Quadratic secure yield of a phase-randomised laser transmitter with one intensity

STATEMENT

A transmitter sends time-bin BB84 signals as weak laser pulses of mean photon number μ. Let η, with 0 < η < 1, be the probability that a photon leaving the transmitter is detected. There are no errors and no dark counts, one intensity is used, and all loss is attributed to an eavesdropper. The number of secure detections per emitted signal, before sifting, is then

S(μ) = max{0, (1 + μ) e^(−μ) − e^(−ημ)}.   (1)

For small η, with μ/η fixed between 0 and 2, this becomes

S(μ) ≈ ημ − μ²/2.   (2)

The best mean photon number μ* and the largest yield S* satisfy

μ* = η + η² + O(η³),   S* = η²/2 + η³/3 + O(η⁴).   (3)

To leading order the transmitter is therefore set to μ = η, and the yield is η²/2. With two bases chosen at equal rates, sifting halves this yield.

PREMISES AND CONVENTIONS

P1. A signal is one pair of time bins, early and late. Its bit and basis fix a normalised superposition ψ of the two bins. The Z basis consists of early and late; the X basis consists of their equal superpositions with relative phase 0 and π. All four signals have the same total mean photon number μ, measured at the transmitter output.

P2. The optical phase common to both bins is uniformly random, independent from signal to signal, and unknown outside the transmitter. The relative phase between the bins carries the encoding and is not randomised.

P3. Without an eavesdropper, each photon is detected independently with probability η, which includes fibre loss and receiver efficiency. A signal counts as detected if at least one of its photons is detected.

P4. A registered detection is equivalent to the measurement of one qubit in the receiver's chosen basis, and its probability does not depend on that basis. Sender and receiver choose their bases independently, each with probability 1/2, and announce them after detection.

P5. The users monitor the detection probability Q and the error rate, which is zero. They do not use other statistics, such as coincidences between detectors.

P6. The eavesdropper, Eve, controls everything that contributes to η and may count photons without disturbing ψ. She treats all signals independently by the same procedure. The run is long enough for frequencies to equal probabilities, and the fraction of data disclosed for the error check tends to zero.

A "secure detection" is a detection that contributes one secret bit if its bases match.

PROOF

Step 1. Photon-number distribution.

With common phase θ, the signal is a coherent state of amplitude √μ e^(iθ) in the mode ψ. Its density-matrix element between photon numbers n and m is

e^(−μ) μ^((n+m)/2) e^(i(n−m)θ) / √(n! m!).

The average of e^(i(n−m)θ) over a full turn is 1 for n = m and 0 otherwise. What leaves the transmitter is thus a mixture of photon-number states in the mode ψ, with probabilities

pₙ = e^(−μ) μⁿ/n!.

Eve can learn n without learning or changing ψ.

Step 2. Detection and multiphoton probabilities.

By P3, an n-photon signal escapes detection with probability (1 − η)ⁿ. Hence

Q = 1 − Σₙ pₙ(1 − η)ⁿ = 1 − e^(−μ) e^(μ(1−η)) = 1 − e^(−ημ).   (4)

The probability of two or more photons is

M = 1 − p₀ − p₁ = 1 − (1 + μ) e^(−μ).   (5)

Step 3. Zero errors exclude detections from empty signals.

Let Yₙ be the probability, under Eve's procedure, that an n-photon signal causes a detection. An empty signal carries no information about the sender's bit. Any detection that Eve causes from it therefore disagrees with that bit with probability 1/2 when the bases match. The total error probability is a sum of non-negative contributions from the different n. Since it is zero, each contribution is zero, and p₀Y₀ = 0.

Step 4. Single-photon detections are secret.

Write |0⟩ and |1⟩ for early and late. Give Eve every environment, so that her action on a single photon, followed by a detection, is one linear map. Zero errors in the Z basis require

|0⟩ → |0⟩|e₀⟩,   |1⟩ → |1⟩|e₁⟩,

where |e₀⟩ and |e₁⟩ are unnormalised states of Eve's memory, whose squared norms are detection probabilities. By linearity, the signal |+⟩ = (|0⟩ + |1⟩)/√2 becomes

(|0⟩|e₀⟩ + |1⟩|e₁⟩)/√2.

Its component along |−⟩ = (|0⟩ − |1⟩)/√2 is (|e₀⟩ − |e₁⟩)/2. Zero errors in the X basis require this component to vanish, so |e₀⟩ = |e₁⟩. Eve's memory and the detection probability are then the same for both bit values. Linearity extends this equality to the X basis. A single-photon detection with matching bases gives a uniformly distributed bit about which Eve knows nothing.

Step 5. Multiphoton detections can be fully known.

An n-photon state in the mode ψ is equivalent to n qubits, all in the state ψ. For n ≥ 2 Eve keeps one qubit, forwards one and makes the receiver register it. The forwarded qubit causes no error. After the bases are announced, Eve measures her stored qubit in the correct basis and obtains the bit. Every multiphoton detection must therefore be assigned to her.

Step 6. The worst-case count.

Since p₀Y₀ = 0, the single-photon detections number, per emitted signal,

p₁Y₁ = Q − Σ(n≥2) pₙYₙ ≥ Q − M,   (6)

because Yₙ ≤ 1. Suppose first that Q ≥ M. Equality is reached with Yₙ = 1 for n ≥ 2 and Y₁ = (Q − M)/p₁. This choice is possible because

p₁ − (Q − M) = e^(−ημ) − e^(−μ) ≥ 0.

Eve forwards a fraction Y₁ of the single photons untouched and blocks the others. The users see the expected Q and no errors.

If Q < M, Eve blocks all single photons and delivers multiphoton signals with probability Q/M. No single-photon detection remains. The worst-case number is therefore max(0, Q − M). Inserting (4) and (5) gives (1).

Step 7. The count is the secret yield.

By P4, half of the detections survive sifting for every photon number and every basis of the sender. Sifting thus leaves the single-photon fraction unchanged, and in the worst case this fraction is S/Q.

Let A and B be the sifted bits of sender and receiver, and let E be Eve's information, including the announced bases. For independent, identically distributed signals, the Devetak–Winter theorem gives an achievable secret fraction H(A|E) − H(A|B), where H is the conditional entropy in bits. Zero errors give H(A|B) = 0. Step 4 gives H(A|E) ≥ S/Q for every procedure allowed to Eve.

Conversely, under the attack of Step 6, the secret fraction cannot exceed the conditional mutual information I(A;B|E), by Maurer's bound for public discussion. Multiphoton detections contribute 0 to it and single-photon detections contribute 1, so it equals S/Q. Both bounds coincide. The secret yield is S per emitted signal before sifting and S/2 after it.

Step 8. The small-η form, with bounds.

The probabilities (4) and (5) can be written as integrals:

Q = ∫₀^(ημ) e^(−t) dt,   M = ∫₀^μ t e^(−t) dt.

For t ≥ 0, 1 − t ≤ e^(−t) ≤ 1. Integration gives

ημ − η²μ²/2 ≤ Q ≤ ημ,   μ²/2 − μ³/3 ≤ M ≤ μ²/2.

Subtracting, we find

−η²μ²/2 ≤ (Q − M) − (ημ − μ²/2) ≤ μ³/3.   (7)

Set μ = uη with u fixed. The lower bound in (7) is then of order η⁴ and the upper bound of order η³, so

(Q − M)/η² → u − u²/2   as η → 0.

For 0 < u < 2 the limit is positive, so S = Q − M for sufficiently small η, which gives (2). The limiting expression equals 1/2 − (u − 1)²/2, so its maximum is 1/2 at u = 1. The right-hand side of (2) is a leading-order form rather than a strict upper bound, since (7) permits an excess of up to μ³/3.

Step 9. The optimum without the small-η approximation.

Let D(μ) = Q − M = (1 + μ)e^(−μ) − e^(−ημ), and let k = 1 − η. Differentiation gives

D′(μ) = η e^(−ημ) − μ e^(−μ) = e^(−ημ) [η − μ e^(−kμ)].   (8)

The function μe^(−kμ) rises from 0 to 1/(ek) at μ = 1/k and then falls to 0, where e is Euler's number. Since ηk = η(1 − η) ≤ 1/4 < 1/e, the value η is crossed twice, once on each side of 1/k. Thus D rises from D(0) = 0 to the first crossing μ*, falls to the second, and rises afterwards towards its limit 0. Beyond the second crossing D is negative, so μ* is the global maximum, with D(μ*) > 0.

The condition at μ* is

μ* = η e^(kμ*).   (9)

Multiplying by −k e^(−kμ*) gives (−kμ*) e^(−kμ*) = −kη. Since kμ* < 1, the solution lies on the principal branch W₀ of the Lambert function, defined by W e^W = x:

μ* = −W₀(−η(1 − η))/(1 − η).   (10)

Step 10. Expansion of the optimum.

From kμ* < 1 and (9), η < μ* < eη. Hence μ* is of order η, and expanding the exponential in (9) gives

μ* = η[1 + (1 − η)μ* + O(η²)] = η + η² + O(η³).

For μ of order η, expansion of the integrands in Step 8 gives

D(μ) = ημ − μ²/2 + μ³/3 + O(η⁴).

The first two terms equal η²/2 − (μ − η)²/2. At μ*, the difference μ* − η is of order η², so its square contributes at order η⁴. The cubic term contributes η³/3 + O(η⁴). This proves (3). ∎

CONSEQUENCES

Length scaling. Let the fibre have attenuation a in dB per unit length and length L, and let the receiver efficiency be η_r. Then η = η_r·10^(−aL/10), and the leading yield is

S* ≈ (η_r²/2)·10^(−2aL/10).

The yield in decibels falls with length at twice the rate of the fibre transmission.

Origin of the square. An ideal single-photon source has M = 0 and Q = η, so it gives η secure detections per signal. For the laser source, suppose instead that the single-photon detection probability were certified to be Y₁ = η. The secure number would be p₁η = ημe^(−μ). Its derivative η(1 − μ)e^(−μ) vanishes at μ = 1, where the yield is η/e. This is linear in η. The quadratic law thus follows from the worst-case assignment in Step 6, which the monitored Q alone cannot exclude.

NUMERICAL ILLUSTRATION

Consider a model indium phosphide time-bin transmitter connected to 50 km of fibre. The assumed fibre attenuation is 0.2 dB/km, and the assumed receiver efficiency is 0.2. The assumed signal rate is 0.5 time-bin pairs per nanosecond, at an assumed wavelength of 1550 nm. Premises P1 to P6 are taken to hold.

The total detection probability per photon is

η = 0.2 × 10^(−0.2 × 50/10) = 0.0200.

Equation (10) gives the optimum μ* = 0.02040, compared with the leading value μ = η. At this optimum:

Detection probability: Q = 4.08 × 10⁻⁴
Multiphoton probability: M = 2.05 × 10⁻⁴
Secure yield before sifting: S* = 2.026 × 10⁻⁴
Leading value: η²/2 = 2.000 × 10⁻⁴

The leading value lies below S* by 1.3 percent. After sifting, the secret-key rate of the model is

(signal rate) × S*/2 = 5.07 × 10⁴ bits per second.

The mean photon number also fixes the optical power at the transmitter output. With photon energy hc/λ, where h is Planck's constant, c the speed of light and λ the vacuum wavelength, the mean output power is

P = μ* × (signal rate) × hc/λ = 1.31 × 10⁻¹² W.

If the encoded pulse train has an assumed mean power of 0.1 mW before the attenuator, the required attenuation is 10 log₁₀(0.1 mW/P) = 78.8 dB.

Raising the mean photon number to 0.1 would increase the detection probability to 0.00200, but the multiphoton probability would be 0.00468. Since M then exceeds Q, the secure yield would be zero.

The plot below shows Q, M and the secure yield S before sifting against μ, with η fixed at 0.0200. The yield is the gap between Q and M: it is largest at μ* and vanishes where M overtakes Q, close to μ = 2η.

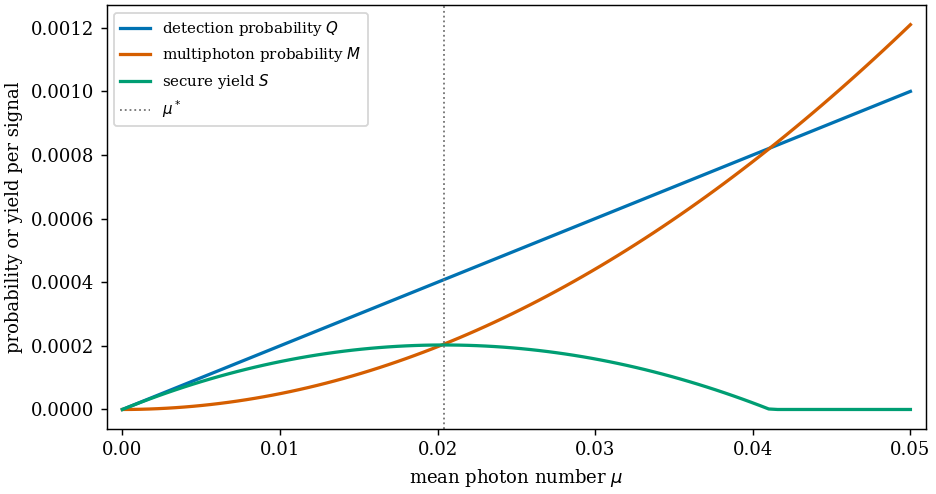

Doubling the fibre length to 100 km, with the other parameters unchanged and μ optimised again, reduces η by a factor of 10 and the secure yield by a factor of 101. The square of the first factor is 100, which is the reduction given by the leading quadratic law.